# How far past the static pull-in voltage does a slowly ramped nickel armature get before it snaps in?

## Question

I have a model of a parallel-plate switch in nitrogen. A rigid, square nickel armature hangs above a fixed electrode on four equal nickel beams. I raise the bias linearly from zero, $V = V_{PI} + rt$, with $t=0$ at the moment when the bias equals the static pull-in voltage $V_{PI}$. A static calculation says that the armature should collapse at $V_{PI}$. With gas damping it should collapse later, and I would like to know how much later.

The data are:

| Quantity | Symbol | Value |
|---|---|---|
| side of the armature and electrode | $a$ | 200 µm |
| gap at zero bias | $g$ | 3 µm |
| length of each beam | $L$ | 200 µm |
| width of each beam | $w_b$ | 10 µm |
| thickness of each beam, along the motion | $t_b$ | 2 µm |
| moving mass | $m$ | 2 × 10⁻⁹ kg |
| assumed damping coefficient in nitrogen | $b$ | 0.001 kg/s |
| ramp rate | $r$ | 5 V/s |
| elastic constant of nickel | $C_{11}$ | 248.1 GPa |
| elastic constant of nickel | $C_{12}$ | 154.9 GPa |

The elastic constants are compiled room-temperature values listed by D. N. Blaschke. The model makes these further assumptions:

- The beams are single crystals with their length along [100]. They bend as slender beams with small slopes. Their anchors can slide along the beam axis, so no axial tension builds up.
- The armature moves without tilting, so the armature end of each beam keeps zero slope.
- The gas force is $-b\dot x$ with constant $b$, and the relative permittivity of the gas is 1.
- The field in the gap is uniform, and the source holds the stated voltage across the gap.

My questions:

1. What are the spring constant $k$ and the static pull-in voltage $V_{PI}$?
2. At which voltage does the armature pull in during the ramp, and how long after $t=0$?
3. Where is the armature when the bias passes $V_{PI}$?
4. How much of the delay is the visible snap, from half the gap to contact?
5. Which ramp rate would limit the voltage overshoot to 20 mV?

## Answer

In short, the overshoot is 44.2 mV and the delay is 8.84 ms, to leading order in the ramp rate. The armature spends this time near one third of the gap, where the net force almost vanishes. Here is the full derivation.

### 1. Spring constant and static pull-in

**Young's modulus along the beam.** In a bent slender beam the stress is uniaxial. For a cubic crystal stressed along [100], with axial strain $e_1$ and equal transverse strains $e_2$,

$$\sigma = C_{11}e_1 + 2C_{12}e_2,\qquad 0 = C_{12}e_1 + (C_{11}+C_{12})e_2 .$$

Eliminating $e_2$ gives

$$E = \frac{\sigma}{e_1} = \frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

The result is $E$ = 129 GPa.

**Stiffness of the beams.** Let $\ell$ run from the anchor to the armature. Zero slope at both ends requires the bending moment to integrate to zero, so a transverse force $F$ at the armature end produces the moment $F(L/2-\ell)$, apart from the sign convention. The deflection of that end is

$$\frac{F}{EI}\int_0^L (L-\ell)\left(\frac L2-\ell\right)d\ell = \frac{FL^3}{12EI},\qquad I=\frac{w_bt_b^3}{12}.$$

One beam therefore has stiffness $Ew_bt_b^3/L^3$. The four beams act in parallel:

$$k = \frac{4Ew_bt_b^3}{L^3}.$$

This gives $k$ = 5.16 N/m.

**Equation of motion.** Let $x$ be the displacement toward the electrode and $A=a^2$ the electrode area. Then

$$m\ddot x + b\dot x + kx = \frac{\varepsilon_0AV^2}{2(g-x)^2}.$$

In static equilibrium the voltage needed to hold the displacement $x$ follows from

$$V^2 = \frac{2k}{\varepsilon_0A}\,x(g-x)^2 .$$

The right side has its maximum on $0<x<g$ where $(g-x)(g-3x)=0$, that is at $x=g/3$. Above the corresponding voltage there is no equilibrium in the gap:

$$V_{PI} = \sqrt{\frac{8kg^3}{27\varepsilon_0A}} .$$

The numbers give $V_{PI}$ = 10.8 V.

### 2. The delayed pull-in

**Dimensionless form.** Define

$$u=\frac xg,\qquad \tau=\frac{k}{b}t,\qquad w=\left(\frac{V}{V_{PI}}\right)^2 .$$

The equation of motion becomes

$$\mu u''+u' = -u+\frac{4w}{27(1-u)^2},\qquad \mu=\frac{mk}{b^2},$$

where primes on $u$ are derivatives with respect to $\tau$. Here $\mu$ = 0.010. I take the overdamped limit and drop $\mu u''$; its size during the delay is estimated below.

The relaxation time is $b/k$ = 0.194 ms. The dimensionless ramp rate at $w=1$ is

$$\rho = \frac bk\left.\frac{dw}{dt}\right|_{w=1} = \frac{2br}{kV_{PI}},$$

which equals 1.79 × 10⁻⁴. For the linear voltage ramp,

$$w-1=\rho\tau+\frac{\rho^2\tau^2}{4}.$$

**Expansion near the turning point.** Write $u=1/3+y$ and $w=1+s$. Without approximation, the overdamped equation then reads

$$y' = \frac{\frac{4}{27}s+y^2(1-y)}{\left(\frac23-y\right)^2}.$$

For small $y$ and $s$ its leading terms are

$$y' = \frac{s}{3}+\frac94y^2,\qquad s=\rho\tau .$$

The scales follow by balancing the three terms. They give $y\sim\rho^{1/3}$, $\tau\sim\rho^{-1/3}$ and $s\sim\rho^{2/3}$, so each retained term is of order $\rho^{2/3}$. The omitted terms in $sy$ and $y^3$ are of order $\rho$. The quadratic part of $w-1$ is of order $\rho^{4/3}$. The inertial term is of order $\mu\rho$, smaller than the damping term by a factor of order $\mu\rho^{1/3}$. For this device $\mu\rho^{1/3}$ = 5.8 × 10⁻⁴.

**Turning the equation into a linear one.** Substitute

$$y=-\frac49\frac{\varphi'}{\varphi}.$$

Its derivative contains $+(4/9)(\varphi'/\varphi)^2$, which equals $(9/4)y^2$ and cancels the quadratic term. What remains is

$$\varphi''+\frac34\rho\tau\varphi=0 .$$

With

$$\kappa=\left(\frac{3\rho}{4}\right)^{1/3},\qquad z=-\kappa\tau,$$

this is Airy's equation, $d^2\varphi/dz^2=z\varphi$. Its general solution is a combination of $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$.

**Choosing the solution.** The ramp starts at zero voltage with the armature at rest at $u=0$, which is an equilibrium. On the equilibrium branch, a small deviation changes at the rate

$$-1+\frac{2u}{1-u}=-\frac{1-3u}{1-u}.$$

This rate is negative for $u<1/3$, so the lower branch attracts the armature, and a slow ramp carries the armature along it. The solution near the turning point must therefore approach this branch, with $y<0$, for $\tau\to-\infty$.

In that limit $z\to+\infty$. There $\mathrm{Ai}'/\mathrm{Ai}\to-\sqrt z$, while any admixture of the growing function $\mathrm{Bi}$ changes the limiting ratio to $+\sqrt z$ and puts $y$ on the unstable branch. Hence $\varphi$ is proportional to $\mathrm{Ai}$, and

$$y(\tau)=\frac{4\kappa}{9}\,\frac{\mathrm{Ai}'(-\kappa\tau)}{\mathrm{Ai}(-\kappa\tau)} .$$

**The pull-in condition.** As $\tau$ grows, the argument of $\mathrm{Ai}$ moves from positive to negative values. The denominator first vanishes at $-\kappa\tau=-\alpha_1$, where $-\alpha_1$ is the first zero of $\mathrm{Ai}$ and $\alpha_1$ = 2.338. At this point $y\to+\infty$, toward the electrode. Thus

$$\tau_*=\frac{\alpha_1}{\kappa},\qquad w_*-1=\rho\tau_*=\alpha_1\left(\frac43\right)^{1/3}\rho^{2/3}.$$

The numerical prefactor of $\rho^{2/3}$ is 2.57.

**Why the divergence marks contact.** The real displacement stops at $u=1$, so the infinity needs an interpretation. Fix a small displacement $y=\delta$ beyond the turning point. For $|y|\le\delta$, the coefficients of $s$ and $y^2$ in the full overdamped equation differ from $1/3$ and $9/4$ by factors $1+O(\delta)$. From $y=\delta$ onward, with $s>0$, the reduced equation diverges within a time $\tau=4/(9\delta)$. The full equation reaches contact within

$$\int_\delta^{2/3}\frac{\left(\frac23-y\right)^2}{y^2(1-y)}\,dy,$$

which is finite and independent of $\rho$. The delay $\tau_*$ grows as $\rho^{-1/3}$ when $\rho\to0$. The two remaining times therefore drop out of the leading-order delay, and $\delta$ can then be made as small as desired.

**Back to volts and seconds.** To the same order, $V_*-V_{PI}=V_{PI}(w_*-1)/2$. Inserting $\rho$ gives

$$\Delta V=V_*-V_{PI}=\alpha_1\left(\frac{2V_{PI}}{3}\right)^{1/3}\left(\frac{br}{k}\right)^{2/3},\qquad t_*=\frac{\Delta V}{r}.$$

The unit of $br/k$ is (kg/s)(V/s)/(N/m) = V, so the right side has the unit V$^{1/3}$V$^{2/3}$ = V.

For your device:

- $w_*-1$ = 0.00819
- $\Delta V$ = 44.2 mV
- $V_*$ = 10.84 V
- $t_*$ = 8.84 ms, or 45.6 relaxation times $b/k$

The overshoot grows as $r^{2/3}$, but the time delay shrinks as $r^{-1/3}$. A slower ramp gives a pull-in voltage closer to $V_{PI}$ and a longer wait after $V_{PI}$ has been passed.

### 3. Position when the bias passes the static value

Set $\tau=0$ in the solution for $y$:

$$x(0)=\frac g3+\frac{4\kappa g}{9}\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)} .$$

Since $\mathrm{Ai}'(0)<0$ and $\mathrm{Ai}(0)>0$, the armature is still short of $g/3$. The shortfall is 49.8 nm, and the displacement is $x(0)$ = 0.950 µm.

The armature crosses $g/3$ when $\mathrm{Ai}'(-\kappa\tau)$ first vanishes. Let $-\beta_1$ be the first zero of $\mathrm{Ai}'$, with $\beta_1$ = 1.019. The crossing time is $\beta_1b/(\kappa k)$. This gives the sequence:

| Event | Time after $V=V_{PI}$ | Voltage above $V_{PI}$ |
|---|---|---|
| bias passes the static value | 0 | 0 |
| armature crosses $g/3$ | 3.85 ms | 19.3 mV |
| pull-in | 8.84 ms | 44.2 mV |

At the crossing $y=0$, so the velocity is $u'=s/3$. The small excess of $w$ over 1 is then the sole driving term in the reduced equation. 

The bias at which the ramped armature passes each displacement is compared here with the bias that would hold it there in equilibrium, both to leading order near $g/3$, for $r$ = 5 V/s and $b$ = 0.001 kg/s. The equilibrium curve peaks at $V_{PI}$ and falls again beyond $g/3$. The ramp curve keeps rising through $g/3$ and flattens toward the pull-in voltage, 44.2 mV above $V_{PI}$.

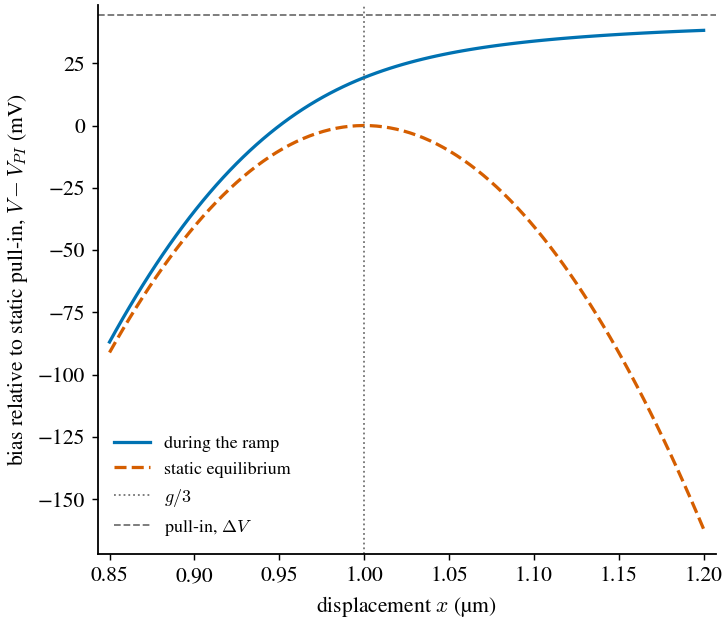

### 4. The visible snap

For $w\le1$ the overdamped velocity at $u=1/3$ is $(w-1)/3\le0$. An armature that starts on the lower branch therefore cannot cross $g/3$ before $w$ exceeds 1. By the time it reaches $u=1/2$, we have $w>1$, and its velocity is larger than it would be at $w=1$. Setting $w=1$ gives an upper bound for the travel time from $x=g/2$ to contact:

$$t_{snap}<\frac bk\int_{1/6}^{2/3}\frac{\left(\frac23-y\right)^2}{y^2(1-y)}\,dy .$$

Partial fractions turn the integrand into

$$\frac{4}{9y^2}-\frac{8}{9y}+\frac{1}{9(1-y)} .$$

The bound is therefore

$$t_{snap}<\frac bk\left(2-\frac89\ln4+\frac19\ln\frac52\right).$$

Numerically, $t_{snap}$ is below 0.168 ms in the inertia-free model. This bound is 1.9 % of the leading-order delay $t_*$. Half of the travel is thus completed in a small part of the delay.

### 5. Ramp rate for a prescribed overshoot

Solve the formula for $\Delta V$ for the ramp rate:

$$r=\frac kb\sqrt{\frac{3(\Delta V)^3}{2\alpha_1^3V_{PI}}} .$$

The square root has the unit V and $k/b$ has the unit 1/s, so $r$ comes out in V/s. For an overshoot of 20 mV, the ramp rate is 1.52 V/s. The corresponding delay is $\Delta V/r$ = 13.1 ms.

### Results

1. $k$ = 5.16 N/m and $V_{PI}$ = 10.8 V.
2. Pull-in occurs 44.2 mV above $V_{PI}$, 8.84 ms after the bias has passed it.
3. At $V=V_{PI}$ the armature is 49.8 nm short of one third of the gap.
4. In the inertia-free model, the travel from half the gap to contact takes less than 0.168 ms.
5. A ramp of 1.52 V/s limits the overshoot to 20 mV.

Since $b$ is assumed, the dynamic results belong to this model device. Results 2, 3 and 5 are leading-order values for $\rho\ll1$ with constant damping and without inertia.